# Constant current at a copper electrode: how long can diffusion feed it, and what does the potential do?

## Question

I pass a constant cathodic current of 10 mA through 1 cm² of flat, copper-coated wafer in a still model plating bath. The bath holds 50 mol/m³ of Cu²⁺ and a supporting electrolyte at 298 K. For the diffusion coefficient of Cu²⁺ I use an assumed value of 5 × 10⁻⁶ cm²/s. The net reaction is Cu²⁺ + 2e⁻ → Cu.

When does the Cu²⁺ concentration at the surface reach zero, and how does the potential depend on time until then? Does the curve change if the reduction product dissolves in the bath instead of forming a solid? I would like to see two different derivations, and what each one assumes.

## Answer

Let O be the reactant, with bulk concentration $C^*$ and diffusion coefficient $D_O$. The current $i$ is counted positive for reduction, $A$ is the electrode area, and $n$ is the number of electrons per O. The surface concentration reaches zero at the transition time $\tau$, given by the **Sand equation**

$$i\sqrt{\tau}=\frac{nFAC^*\sqrt{\pi D_O}}{2}.$$

For $0<t<\tau$ and a reversible reaction, the potential depends on the product:

- **Solid product of unit activity**, such as the copper film here:
$$E=E_{eq}+\frac{RT}{nF}\ln\!\left(1-\sqrt{t/\tau}\right),$$
where $E_{eq}$ is the equilibrium potential before the current starts.
- **Dissolved product R**, absent at the start:
$$E=E_{\tau/4}+\frac{RT}{nF}\ln\frac{\sqrt\tau-\sqrt t}{\sqrt t},\qquad E_{\tau/4}=E_{1/2}.$$

Here $E_{\tau/4}$ is the potential at $t=\tau/4$, and the half-wave potential is

$$E_{1/2}=E^{\circ\prime}+\frac{RT}{2nF}\ln\frac{D_R}{D_O}.$$

$E^{\circ\prime}$ is the formal potential of the couple concerned, and $D_R$ is the diffusion coefficient of R. All potentials refer to a fixed reference electrode, with the ohmic drop removed.

### The common problem

Let $x$ be the distance from the electrode into the bath, and let $u=C^*-C_O$ be the deficit of O. Write $j=i/(nFA)$ for the amount of O consumed per area and time. Then

$$\frac{\partial u}{\partial t}=D_O\frac{\partial^2u}{\partial x^2},\qquad u(x,0)=0,\qquad u(\infty,t)=0,\qquad -D_O\left.\frac{\partial u}{\partial x}\right|_{x=0}=j.$$

The last condition says that O arrives at the surface as fast as the current consumes it.

### Derivation 1: Laplace transform, then the Nernst equation

**Surface concentration.** With $\tilde u(x,p)=\int_0^\infty u\,e^{-pt}\,dt$ and $u(x,0)=0$, the diffusion equation becomes

$$p\,\tilde u=D_O\,\frac{d^2\tilde u}{dx^2}.$$

The solution that vanishes far from the electrode is $\tilde u=B\,e^{-x\sqrt{p/D_O}}$. The transform of the constant $j$ is $j/p$, so the surface condition gives

$$B\sqrt{pD_O}=\frac{j}{p}\quad\Rightarrow\quad \tilde u(0,p)=\frac{j}{\sqrt{D_O}\,p^{3/2}}.$$

To invert this, use

$$\int_0^\infty\sqrt t\,e^{-pt}\,dt=\frac{\sqrt\pi}{2p^{3/2}}.$$

Hence $p^{-3/2}$ is the transform of $2\sqrt{t/\pi}$, and

$$C_O(0,t)=C^*-\frac{2j\sqrt t}{\sqrt{\pi D_O}}=C^*-\frac{2i\sqrt t}{nFA\sqrt{\pi D_O}}.$$

Setting the left side to zero at $t=\tau$ gives the Sand equation. Eliminating $C^*$ or $j$ with its help gives two equivalent forms:

$$C_O(0,t)=C^*\left(1-\sqrt{t/\tau}\right)=\frac{2j}{\sqrt{\pi D_O}}\left(\sqrt\tau-\sqrt t\right).$$

**Solid product.** With unit activity of the solid and a standard concentration $c^\circ$, the Nernst equation reads

$$E=E^{\circ\prime}+\frac{RT}{nF}\ln\frac{C_O(0,t)}{c^\circ}.$$

Before the current starts, $C_O(0)=C^*$ and $E=E_{eq}$. Subtracting that equation leaves $\ln[C_O(0,t)/C^*]=\ln(1-\sqrt{t/\tau})$, which is the first curve.

**Dissolved product.** Each O consumed creates one R. The excess of R therefore obeys the same problem as the deficit of O, with $D_R$ in place of $D_O$:

$$C_R(0,t)=\frac{2j\sqrt t}{\sqrt{\pi D_R}}.$$

The concentration ratio in the Nernst equation is then

$$\frac{C_O(0,t)}{C_R(0,t)}=\sqrt{\frac{D_R}{D_O}}\;\frac{\sqrt\tau-\sqrt t}{\sqrt t}.$$

Its logarithm splits into a constant, which turns $E^{\circ\prime}$ into $E_{1/2}$, and the time-dependent term of the second curve. At $t=\tau/4$ we have $\sqrt t=\sqrt\tau/2$, so the time-dependent term is $\ln1=0$. Hence $E_{\tau/4}=E_{1/2}$.

### Derivation 2: adding up withdrawals, with the potential as the variable

This route starts again from the common problem, but lets the current vary in time until the last step.

**One withdrawal.** Remove one unit of O per area at the surface at time zero. The deficit afterwards is

$$g(x,t)=\frac{1}{\sqrt{\pi D_Ot}}\,e^{-x^2/(4D_Ot)}.$$

This function satisfies the diffusion equation, has zero slope at $x=0$, and integrates to 1 over $0<x<\infty$. As $t\to0^+$ it vanishes at every $x>0$. It therefore describes one unit missing at the surface, with no further exchange there.

**Many withdrawals.** During $ds$ the current removes $j(s)\,ds$. Because the diffusion equation is linear, the deficits add. At the surface,

$$u(0,t)=\int_0^t\frac{j(s)\,ds}{\sqrt{\pi D_O(t-s)}}=\frac{M(t)}{\sqrt{D_O}},\qquad M(t)=\frac1{\sqrt\pi}\int_0^t\frac{j(s)\,ds}{\sqrt{t-s}}.$$

Thus $C_O(0,t)=C^*-M/\sqrt{D_O}$. The same sum for a dissolved product gives $C_R(0,t)=M/\sqrt{D_R}$. Since $C_O(0,t)$ cannot be negative, $M$ cannot exceed $M_{max}=C^*\sqrt{D_O}$.

**$M$ as a function of potential.** For the dissolved product, the Nernst equation becomes

$$\sqrt{\frac{D_R}{D_O}}\,\frac{M_{max}-M}{M}=e^{nF(E-E^{\circ\prime})/RT}
\quad\Rightarrow\quad
\frac{M}{M_{max}}=\frac1{1+e^{nF(E-E_{1/2})/RT}}.$$

So $E_{1/2}$ is the potential at which $M$ is half its maximum. For the solid product, $C_O(0,t)/C^*=e^{nF(E-E_{eq})/RT}$, so

$$\frac{M}{M_{max}}=1-e^{nF(E-E_{eq})/RT}.$$

**Constant current.** Now let $j$ be constant and substitute $s=tv$:

$$M=\frac{j\sqrt t}{\sqrt\pi}\int_0^1\frac{dv}{\sqrt{1-v}}=2j\sqrt{\frac t\pi}.$$

The transition time is reached when $M=M_{max}$, that is, when $2j\sqrt{\tau/\pi}=C^*\sqrt{D_O}$. With $j=i/(nFA)$ this is the Sand equation. It also follows that $M/M_{max}=\sqrt{t/\tau}$. Inserting this ratio into the two potential relations and solving for $E$ gives

$$e^{nF(E-E_{1/2})/RT}=\frac{\sqrt\tau-\sqrt t}{\sqrt t},\qquad e^{nF(E-E_{eq})/RT}=1-\sqrt{t/\tau}.$$

Their logarithms are the two curves. At $t=\tau/4$, $M$ is half its maximum, so the dissolved-product curve passes through $E_{1/2}$.

### Your numbers

For your model bath, $\tau$ = 3.66 s. Doubling the current would divide this time by four.

The table compares the copper film with a model couple whose product dissolves, also with $n=2$ and at the same temperature. The times in seconds belong to the copper bath.

| $t/\tau$ | $t$ (s) | $C_O(0,t)/C^*$ | solid: $E-E_{eq}$ (mV) | dissolved: $E-E_{1/2}$ (mV) |
|---|---|---|---|---|
| 1/16 | 0.228 | 3/4 | −3.69 | 14.1 |
| 1/4 | 0.914 | 1/2 | −8.90 | 0 |
| 9/16 | 2.06 | 1/4 | −17.8 | −14.1 |

For the copper film, the quarter-time potential is $E_{eq}-(RT/nF)\ln2$, so it depends on $C^*$ through $E_{eq}$. For the dissolved product it is $E_{1/2}$, which does not contain $C^*$.

How does the course of the potential differ between a solid and a dissolved product? The plot shows both curves for $n=2$ and 298 K, each measured from its own reference potential, with the immediate vicinity of $t=0$ and $t=\tau$ left out. The solid-product curve stays below $E_{eq}$, whereas the dissolved-product curve starts above $E_{1/2}$ and crosses it at $t=\tau/4$; both fall steeply as $\tau$ approaches.

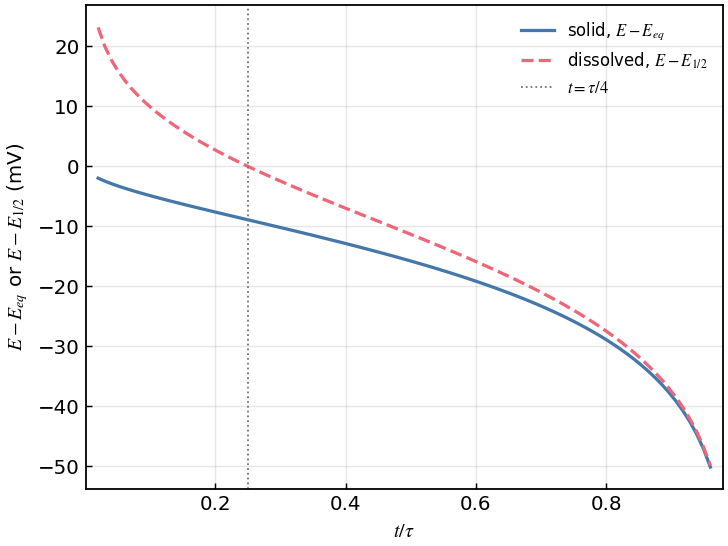

### What each route assumes

**Both routes** use these premises:

- The electrode is flat, its area and position are fixed, and the bath extends without limit in front of it.
- O moves by diffusion alone, with constant $D_O$.
- All the current drives the one reaction; none charges the interface or feeds a side reaction.
- The Nernst equation holds at the surface throughout, with constant activity coefficients.
- The product is either a solid of unit activity or a dissolved species that is absent at first and diffuses in an unlimited medium with constant $D_R$.

**Derivation 1** puts the constant current into the surface condition at the outset, as $j/p$. It also requires that the deficit has a Laplace transform that vanishes far from the electrode.

**Derivation 2** requires that separate deficits may be added, which the linear diffusion equation permits. It uses the constancy of the current in its last step. Its relations between $M$ and $E$ therefore also hold for a varying current, as long as the Nernst equation applies and both surface concentrations stay positive.